\section*{Dark current from Poisson defects with exponential amplitudes}

\subsection*{Statement}

Let $D\ge 0$ be the radiation-induced dark current of one silicon pixel, in electrons per second, after subtraction of the current that the pixel had before irradiation. $D$ is a time-averaged rate, so the counting fluctuations within an exposure are not part of it. Three premises define the model:
\begin{itemize}
\item the number $n$ of defects in a pixel is Poisson distributed with mean $m>0$;
\item each defect adds an amplitude drawn from the exponential density $e^{-A/a}/a$, $A\ge 0$, with mean $a$;
\item the amplitudes are independent of one another and of $n$, and they add.
\end{itemize}
Then $D$ has the distribution
\begin{equation}
P(D)=e^{-m}\,\delta(D)+f_m(D),
\label{eq:law}
\end{equation}
\begin{equation}
f_\mu(D)=e^{-\mu-D/a}\sqrt{\frac{\mu}{aD}}\;I_1\!\left(2\sqrt{\frac{\mu D}{a}}\right),\qquad D>0 .
\label{eq:f}
\end{equation}
Here $I_1$ is the modified Bessel function of the first kind of order one, and the delta function at the edge $D=0$ counts with its full weight 1. The mean and the variance are
\begin{equation}
\langle D\rangle=ma,\qquad \operatorname{Var}D=2ma^2 .
\label{eq:moments}
\end{equation}

\subsection*{Two-site pixel: the model and its solution}

The smallest pixel whose current is a sum over separate places has two sites, the left and the right half of its sensitive volume. Each site receives its own Poisson number of defects with mean $m/2$, independently of the other, and every defect has an exponential amplitude of mean $a$. The number of defects on a site is not bounded.

The pixels fall into three classes. With probability $e^{-m}$ neither site is hit and $D=0$. Pixels with exactly one site hit contribute the density
\begin{equation}
p_1(D)=2e^{-m/2}f_{m/2}(D)
=e^{-m-D/a}\sqrt{\frac{2m}{aD}}\;I_1\!\left(\sqrt{\frac{2mD}{a}}\right),
\label{eq:one}
\end{equation}
and pixels with both sites hit contribute
\begin{equation}
p_2(D)=\int_0^D f_{m/2}(y)\,f_{m/2}(D-y)\,dy=f_m(D)-p_1(D).
\label{eq:both}
\end{equation}
The sum $p_1+p_2$ is $f_m$, so the two-site pixel obeys Eq.~\eqref{eq:law} exactly.

\subsection*{Numbers for a proton-irradiated orbital imager}

Take $m=0.1$ defects per pixel and an assumed mean amplitude $a=50$ electrons per second. The numbers below belong to this model imager. The three classes have the probabilities
\begin{itemize}
\item neither site hit, $e^{-m}$: 90.5\,\%;
\item exactly one site hit, $2e^{-m/2}(1-e^{-m/2})$: 9.28\,\%;
\item both sites hit, $(1-e^{-m/2})^2$: 0.238\,\%.
\end{itemize}
The mean over all pixels is 5 electrons per second and the standard deviation $a\sqrt{2m}$ is 22.4 electrons per second. The mean over the hit pixels alone is $ma/(1-e^{-m})$, which is 52.5 electrons per second.

The next table gives the dimensionless densities $a\,p_1$, $a\,p_2$ and $a f_m$ in per cent. The column $a\,p_2$ comes from the convolution integral in Eq.~\eqref{eq:both}, and the last column from the Bessel function in Eq.~\eqref{eq:f}.

\begin{center}
\begin{tabular}{ccccc}
$D/a$ & $a\,p_1$ & $a\,p_2$ & $a(p_1+p_2)$ & $a f_m$\\
\hline
1 & 3.413 & 0.08532 & 3.498 & 3.498\\
2 & 1.287 & 0.06435 & 1.351 & 1.351\\
4 & 0.1829 & 0.01830 & 0.2012 & 0.2012
\end{tabular}
\end{center}

The last two columns agree: the site-by-site count and the general law give the same density.

\subsection*{Proof of the general law}

\textbf{Fixed number of defects.} The sum of $n\ge 1$ independent exponential amplitudes has the density
\begin{equation}
g_n(D)=\frac{D^{n-1}e^{-D/a}}{a^n\,(n-1)!}.
\label{eq:erlang}
\end{equation}
For $n=1$ this is the premise. If it holds for $n$, one more amplitude gives
\begin{equation}
\int_0^D g_n(y)\,\frac{e^{-(D-y)/a}}{a}\,dy
=\frac{e^{-D/a}}{a^{n+1}(n-1)!}\int_0^D y^{n-1}\,dy
=g_{n+1}(D),
\end{equation}
which completes the induction.

\textbf{Poisson average.} The term $n=0$ gives $D=0$ with probability $e^{-m}$. The other terms give
\begin{equation}
\sum_{n=1}^{\infty}e^{-m}\frac{m^n}{n!}\,g_n(D)
=e^{-m-D/a}\,\frac{m}{a}\sum_{k=0}^{\infty}\frac{z^k}{k!\,(k+1)!},
\qquad z=\frac{mD}{a},
\label{eq:series}
\end{equation}
with $k=n-1$. The power series of the Bessel function is
\begin{equation}
I_1(2\sqrt z)=\sqrt z\,\sum_{k=0}^{\infty}\frac{z^k}{k!\,(k+1)!}.
\end{equation}
The right side of Eq.~\eqref{eq:series} is therefore $e^{-m-D/a}(m/a)\,I_1(2\sqrt z)/\sqrt z$. Since $(m/a)/\sqrt z=\sqrt{m/(aD)}$, this is $f_m(D)$, and Eq.~\eqref{eq:law} is proved.

\textbf{Moments.} One exponential amplitude has the Laplace transform $1/(1+as)$, and $n$ independent ones have $(1+as)^{-n}$. For $s\ge 0$ the Poisson average is
\begin{equation}
\langle e^{-sD}\rangle=\sum_{n=0}^{\infty}e^{-m}\frac{m^n}{n!}\frac{1}{(1+as)^n}
=\exp\!\left(-\frac{mas}{1+as}\right).
\label{eq:laplace}
\end{equation}
For $as<1$ its logarithm is $m\sum_{r\ge1}(-as)^r$. The cumulants $\kappa_r$ are defined by $\ln\langle e^{-sD}\rangle=\sum_{r\ge1}\kappa_r(-s)^r/r!$, so that
\begin{equation}
\kappa_r=r!\,m\,a^r .
\end{equation}
The cases $r=1$ and $r=2$ are the mean and the variance in Eq.~\eqref{eq:moments}.

\subsection*{Proof for the two-site pixel}

Let $j$ and $k$ be the numbers of defects on the left and on the right site. Their joint probability is
\begin{equation}
P(j,k)=e^{-m}\,\frac{(m/2)^{j+k}}{j!\,k!}.
\end{equation}
Given $j+k=n\ge1$, the current has the density $g_n$, however the defects are shared between the sites. The pairs with $j=0$ or $k=0$ carry the total weight $2e^{-m}(m/2)^n/n!$. Summation over $n$, with Eq.~\eqref{eq:series} applied to the mean $m/2$, gives
\begin{equation}
p_1(D)=2e^{-m}\sum_{n=1}^{\infty}\frac{(m/2)^n}{n!}\,g_n(D)=2e^{-m/2}f_{m/2}(D),
\end{equation}
which is Eq.~\eqref{eq:one}. For the pairs with both numbers at least 1, the binomial theorem gives
\begin{equation}
\sum_{j=1}^{n-1}\frac{1}{j!\,(n-j)!}=\frac{2^n-2}{n!}.
\end{equation}
Their density is then
\begin{equation}
p_2(D)=e^{-m}\sum_{n=2}^{\infty}\frac{m^n-2(m/2)^n}{n!}\,g_n(D)=f_m(D)-p_1(D),
\end{equation}
where the sum may start at $n=1$ because that term vanishes. The same density is the convolution of the two site densities, since the site currents are independent. This proves Eq.~\eqref{eq:both}.

The result does not depend on the equal division. For independent sites with means $m_1,m_2,\dots,m_N$ and the same $a$, the transforms of Eq.~\eqref{eq:laplace} multiply, and the product contains the means through their sum $m=m_1+\dots+m_N$ alone.

\subsection*{Why a site must hold any number of defects}

Change one premise: let each of the two sites hold at most one defect, with probability $m/2$, where $m\le2$. The mean current is still $ma$. One site has the second moment $ma^2$ and the mean $ma/2$, so the two sites together have
\begin{equation}
\operatorname{Var}D=2\left(ma^2-\frac{m^2a^2}{4}\right)=2ma^2-\frac{m^2a^2}{2}.
\label{eq:binary}
\end{equation}
This is smaller than the Poisson variance by the factor $1-m/4$, here 0.975. The fraction of pixels without a defect is $(1-m/2)^2$, or 90.25\,\%, against 90.48\,\% for the Poisson model. With $N$ such sites of probability $m/N$ the transform is
\begin{equation}
\left(1-\frac{m}{N}\,\frac{as}{1+as}\right)^{N}\longrightarrow
\exp\!\left(-\frac{mas}{1+as}\right)\qquad(N\to\infty).
\end{equation}
Single-occupancy sites thus reach the law in the limit of many sites, whereas two sites with Poisson occupation obey it exactly.

\subsection*{Consequence: pixels above a threshold}

Let a pixel be flagged as defective when $D>D_{\mathrm t}$, and set $t=D_{\mathrm t}/a>0$. Integration of Eq.~\eqref{eq:erlang} gives the probability that $n$ defects exceed the threshold,
\begin{equation}
Q_n(t)=e^{-t}\sum_{k=0}^{n-1}\frac{t^k}{k!}.
\end{equation}
Indeed, the sum telescopes on differentiation to $-dQ_n/dt=t^{n-1}e^{-t}/(n-1)!$, and $Q_n$ vanishes for $t\to\infty$. The flagged fraction is
\begin{equation}
S(D_{\mathrm t})=e^{-m}\sum_{n=1}^{\infty}\frac{m^n}{n!}\,Q_n(t).
\label{eq:tail}
\end{equation}
For $D_{\mathrm t}=200$ electrons per second it is 0.211\,\%. An array of 1000000 pixels then has an expected number of 2110 flagged pixels.

Among the flagged pixels, the share with two or more defects is
\begin{equation}
1-\frac{m\,e^{-m-t}}{S(D_{\mathrm t})},
\end{equation}
here 21.4\,\%. Among all hit pixels the share is $1-me^{-m}/(1-e^{-m})$, here 4.92\,\%. The first share is the larger one for every $t>0$: since $Q_n(t)>Q_1(t)$ for $n\ge2$, the threshold raises the weight of each multiple-defect class relative to the single-defect class. A list of flagged pixels therefore overstates the proportion of multiple hits in the irradiated array.

The share of pixels with two or more defects is plotted against the threshold $D_{\mathrm t}$ for the flagged pixels, with $m=0.1$ and $a=50$ electrons per second held fixed; the horizontal line marks the share among all hit pixels. The curve starts close to this line at low threshold and rises steadily above it, so a stricter threshold makes the overstatement larger.

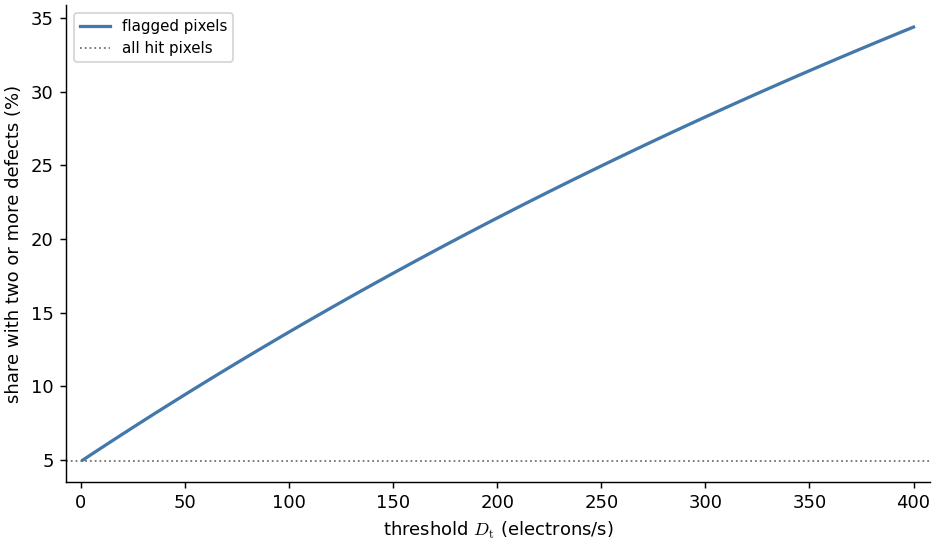

